Resistive electrical damping and the two-bath mode temperature

A condenser microphone membrane biased through a resistor is coupled to two heat baths: its mechanical surroundings and the resistor. The resistor damps the membrane and also drives it with voltage noise. The derivation below gives the electrical damping coefficient, its largest value, and the temperature at which the membrane mode settles.

RESULT

With η = V0 dC/dx, a mode at angular frequency ω acquires the electrical damping

c_e = η²R/[1 + (ωRC)²] ≤ η²/(2ωC).

If the mechanical bath is at Tm and the resistor at Te, a mode of high quality factor Q has the temperature

T* = (c_m Tm + c_e Te)/(c_m + c_e).

The error of T* is at most |Te − Tm|/(8Q), as section 6 proves.

1. PREMISES AND CONVENTIONS

• One membrane mode is described by a coordinate x, positive towards the fixed backplate. Its modal mass is m, and its mechanical damping force is −c_m dx/dt with constant c_m > 0.
• The membrane and backplate form a capacitor C(x). An ideal source V0 charges it through a resistor R > 0. Nothing else is connected to the capacitor.
• Deviations from the static operating point are small enough for linear equations. There, x = x0 + u and the capacitor voltage is V0 + v. From here on, C and its derivatives C′ = dC/dx and C″ = d²C/dx² are taken at x0.
• Both baths are classical, with independent Gaussian white noise of zero mean. The fluctuation–dissipation theorem fixes the force noise f and the resistor's voltage noise e:

⟨f(t)f(t′)⟩ = 2kB Tm c_m δ(t − t′)
⟨e(t)e(t′)⟩ = 2kB Te R δ(t − t′)

In one-sided spectral densities per hertz, these are 4kB Tm c_m and 4kB Te R.
• Harmonic quantities vary as exp(iωt), with ω > 0.
• Mode temperature means kinetic temperature: kB T = m⟨(du/dt)²⟩.

2. LINEAR EQUATIONS OF THE MEMBRANE AND CIRCUIT

At fixed charge q the capacitor energy is q²/(2C(x)). The electrostatic force is minus its derivative:

F = q²C′(x)/(2C(x)²) = ½V²C′(x), where V = q/C(x).

The force depends on the instantaneous charge and position, so this expression also holds while charge flows. Expanding it to first order gives

F = ½V0²C′ + ηv + ½V0²C″u, with η = V0C′.

The constant term is balanced by the static mechanical force. The last term reduces the mechanical stiffness k_m to

k_s = k_m − ½V0²C″.

This is the stiffness at constant capacitor voltage, and k_s > 0 is assumed. With s = du/dt, Newton's law becomes

m ds/dt = −k_s u − c_m s + ηv + f. (1)

The capacitor charge is C(x)V. To first order its rate of change, the current into the capacitor, is

i = C dv/dt + ηs.

The voltage law around the loop reads V0 + e = Ri + V0 + v. Hence

C dv/dt = −v/R − ηs + e/R. (2)

The coefficient η appears in both equations, with opposite signs. This makes the coupling conserve energy. Define

E = ½ms² + ½k_s u² + ½Cv².

Without noise, (1) and (2) give

dE/dt = −c_m s² − v²/R,

because the terms +ηsv and −ηsv cancel. The loss can remain zero only if s and v remain zero, and (1) then requires u = 0. The noiseless motion therefore decays to the operating point, and the linear system with noise has a stationary state.

3. ELECTRICAL DAMPING AND STIFFNESS

Let τ = RC. For harmonic motion, s = iωu. Setting e = 0 in (2) gives

v(1 + iωτ) = −iωηRu.

The force returned to the membrane is thus

ηv = −iωη²R u/(1 + iωτ).

Multiplying numerator and denominator by 1 − iωτ separates the two parts:

ηv = −iωc_e u − k_e u,

c_e = η²R/(1 + ω²τ²), (3)

k_e = (η²/C) ω²τ²/(1 + ω²τ²). (4)

The first part is proportional to −s and is damping. The second is proportional to −u and is added stiffness.

To find the upper limit of the damping, put z = ωRC. Then

c_e = (η²/(ωC)) z/(1 + z²).

Since (1 − z)² ≥ 0, it follows that 2z ≤ 1 + z², and so z/(1 + z²) ≤ ½. Therefore

c_e ≤ η²/(2ωC), (5)

with equality at R = 1/(ωC). At fixed ω, c_e tends to zero both for R → 0 and for R → ∞. In the first limit the voltage cannot depart from V0; in the second the charge cannot follow the motion.

4. FORCE NOISE FROM THE RESISTOR

With the membrane held at u = 0, (2) gives v = e/(1 + iωτ). The one-sided density of the force ηv is therefore

S_F = η² 4kB Te R/(1 + ω²τ²) = 4kB Te c_e(ω). (6)

This has the form of the mechanical force noise, with c_m and Tm replaced by c_e and Te. Each bath thus drives the membrane in proportion to the damping it supplies. Because c_e depends on frequency, (6) is not white, so the stationary state is calculated next from the full equations (1) and (2), whose noise sources are white.

5. STATIONARY STATE WITHOUT A HIGH-Q APPROXIMATION

During a short time dt, the noise f changes s by a random amount of variance 2kB Tm c_m dt/m², independent of the state at the start of the step. The noise e likewise changes v by an amount of variance 2kB Te dt/(RC²). These variances enter the rates of ⟨s²⟩ and ⟨v²⟩. They do not enter the mixed averages, because the two noises are independent.

In the stationary state every average is constant. First, d⟨u²⟩/dt = 2⟨us⟩ gives ⟨us⟩ = 0. The other five averages give

0 = m⟨s²⟩ − k_s⟨u²⟩ + η⟨uv⟩, (7)
0 = −c_m⟨s²⟩ + η⟨sv⟩ + c_m kB Tm/m, (8)
0 = −⟨v²⟩/R − η⟨sv⟩ + kB Te/(RC), (9)
0 = ⟨sv⟩ − ⟨uv⟩/τ, (10)
0 = −(k_s/m)⟨uv⟩ − (c_m/m)⟨sv⟩ + (η/m)⟨v²⟩ − ⟨sv⟩/τ − (η/C)⟨s²⟩. (11)

They follow, in order, from the rates of ⟨us⟩, ⟨s²⟩, ⟨v²⟩, ⟨uv⟩ and ⟨sv⟩. Equation (7) has been multiplied by m, (8) by m/2 and (9) by C/2.

Let P = η⟨sv⟩. This is the mean power that the electrical force delivers to the membrane. With m⟨s²⟩ = kB T, equations (8) to (10) become

P = (c_m/m) kB(T − Tm), (12)
C⟨v²⟩ = kB Te − τP, (13)
⟨uv⟩ = τ⟨sv⟩. (14)

Multiply (11) by ητ, insert (14), and write ω_s² = k_s/m:

P(1 + c_mτ/m + ω_s²τ²) = (η²R/m)(C⟨v²⟩ − kB T).

Now insert (13) and move the term containing P to the left. That term is η²Rτ/m = η²τ²/(mC), so it combines with ω_s²τ². Define

ω_o² = ω_s² + η²/(mC),
c̄ = η²R/(1 + c_mτ/m + ω_o²τ²). (15)

Here ω_o is the undamped angular frequency at constant charge, since (4) approaches η²/C as R → ∞. The power is then

P = (c̄/m) kB(Te − T). (16)

Equating (12) and (16) gives

T = (c_m Tm + c̄ Te)/(c_m + c̄). (17)

This holds for any Q under the premises of section 1 and k_s > 0. Substitution into (12) gives the heat flow through the mode:

P = [c_m c̄/(c_m + c̄)] kB(Te − Tm)/m. (18)

It runs from the hotter bath to the colder one.

The displacement obeys a separate relation. Equations (7) and (14) give

k_s⟨u²⟩ = kB T + τP. (19)

At unequal bath temperatures the displacement variance therefore defines a different temperature from the kinetic one. At Te = Tm, P vanishes and the two agree.

6. THE HIGH-Q FORM AND ITS ERROR

The mode frequency ω is defined by the balance of inertia and total stiffness:

mω² = k_s + k_e(ω). (20)

Substituting (4) and multiplying by (1 + ω²τ²)/m gives a quadratic equation for ω²:

τ²(ω²)² + (1 − ω_o²τ²)ω² − ω_s² = 0.

The product of its roots is negative, so there is one positive solution:

ω² = {ω_o²τ² − 1 + √[(ω_o²τ² − 1)² + 4ω_s²τ²]}/(2τ²). (21)

At this frequency, define Q = mω/(c_m + c_e). To compare c̄ with c_e, subtract ω² from ω_o². Equations (20) and (4) give

ω_o² − ω² = η²/(mC) − k_e/m = [η²/(mC)]/(1 + ω²τ²) = c_e/(mτ).

The last equality uses (3) and R = τ/C. The denominator in (15) is therefore

1 + c_mτ/m + ω_o²τ² = 1 + ω²τ² + (c_m + c_e)τ/m.

Dividing by 1 + ω²τ² gives

c_e/c̄ = 1 + δ, δ = [(c_m + c_e)/m] τ/(1 + ω²τ²). (22)

By the inequality used for (5), τ/(1 + ω²τ²) ≤ 1/(2ω). Hence

0 < δ ≤ 1/(2Q).

For large Q, c̄ approaches c_e and (17) becomes

T* = (c_m Tm + c_e Te)/(c_m + c_e). (23)

The temperature error follows by subtracting (17) from (23):

T* − T = (Te − Tm) c_m c̄δ/[(c_m + c_e)(c_m + c̄)].

Because c_e > c̄ and 4c_m c̄ ≤ (c_m + c̄)², the factor multiplying Te − Tm is at most δ/4. Thus

|T* − T| ≤ |Te − Tm|/(8Q). (24)

The condition concerns the total Q, including electrical damping. Since T* is a weighted mean with positive weights, it lies between Tm and Te. A resistor colder than the mechanical bath cools the mode, and a hotter one heats it.

7. NUMERICAL ILLUSTRATION: A MICROPHONE MEMBRANE WITH A WARM BIAS RESISTOR

Consider a model membrane that moves as a rigid plate parallel to its backplate, with fringe fields neglected. At the operating point its area is 0.5 mm² and its gap is g = 2 μm. The bias is V0 = 5 V and the resistor is R = 1.0 × 10⁸ Ω. The mechanical bath is at Tm = 300 K and the resistor at Te = 350 K.

The assumed mechanical parameters are m = 1.0 × 10⁻⁹ kg, k_m = 100 N/m and c_m = 1.0 × 10⁻⁶ kg/s. The results below belong to this model.

For parallel plates of area A, C(x) is ε0A divided by the gap. At the operating point C′ = C/g and C″ = 2C/g². Therefore:

C = ε0A/g = 2.21 pF
η = V0C/g = 5.53 × 10⁻⁶ N/V
k_s = k_m − V0²C/g² = 86.2 N/m

The positive k_s satisfies the stability condition. Equation (21) gives ω = 3.16 × 10⁵ s⁻¹, or a frequency of 50.3 kHz. Then:

ωRC = 70.0
c_e = 6.25 × 10⁻⁷ kg/s
Q = 195

The upper limit (5) at this ω is 2.19 × 10⁻⁵ kg/s. It would require R = 1/(ωC) = 1.43 × 10⁶ Ω at the same frequency. The chosen resistor is larger than this and supplies 2.86 percent of the limit.

The resistor's weight in the mode temperature is c_e/(c_m + c_e) = 0.385. Equation (23) gives

T* = 319.2 K.

The full expression (17) differs from this by 8.7 × 10⁻⁴ K, within the bound of 0.032 K from (24). The heat flow (18) from the resistor to the mechanical bath is 2.65 × 10⁻¹⁹ W.

The root-mean-square velocity is √(kB T/m) = 2.10 μm/s. By (19), the root-mean-square displacement is 7.20 pm, which is 3.6 × 10⁻⁶ of the gap. By (13), the root-mean-square voltage deviation is 9.3 × 10⁻⁶ of the bias. The warm resistor thus raises the kinetic temperature of the membrane mode by 19.2 K above its mechanical bath.

How does the choice of bias resistor set the mode temperature? The plot shows T from (17) against R for a resistor at 350 K and for one at 250 K, with the mechanical bath held at 300 K and the bias, geometry and mechanical parameters as above. In both cases T comes closest to the resistor's temperature at R = 1/(ω_oC) and returns towards Tm for much smaller and much larger R.

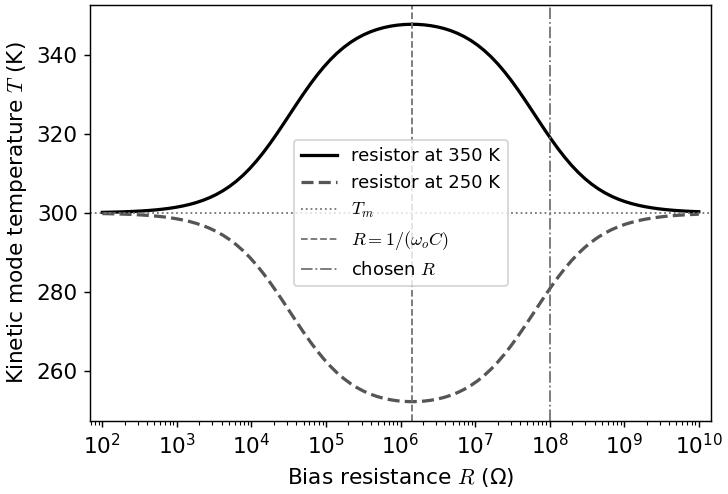

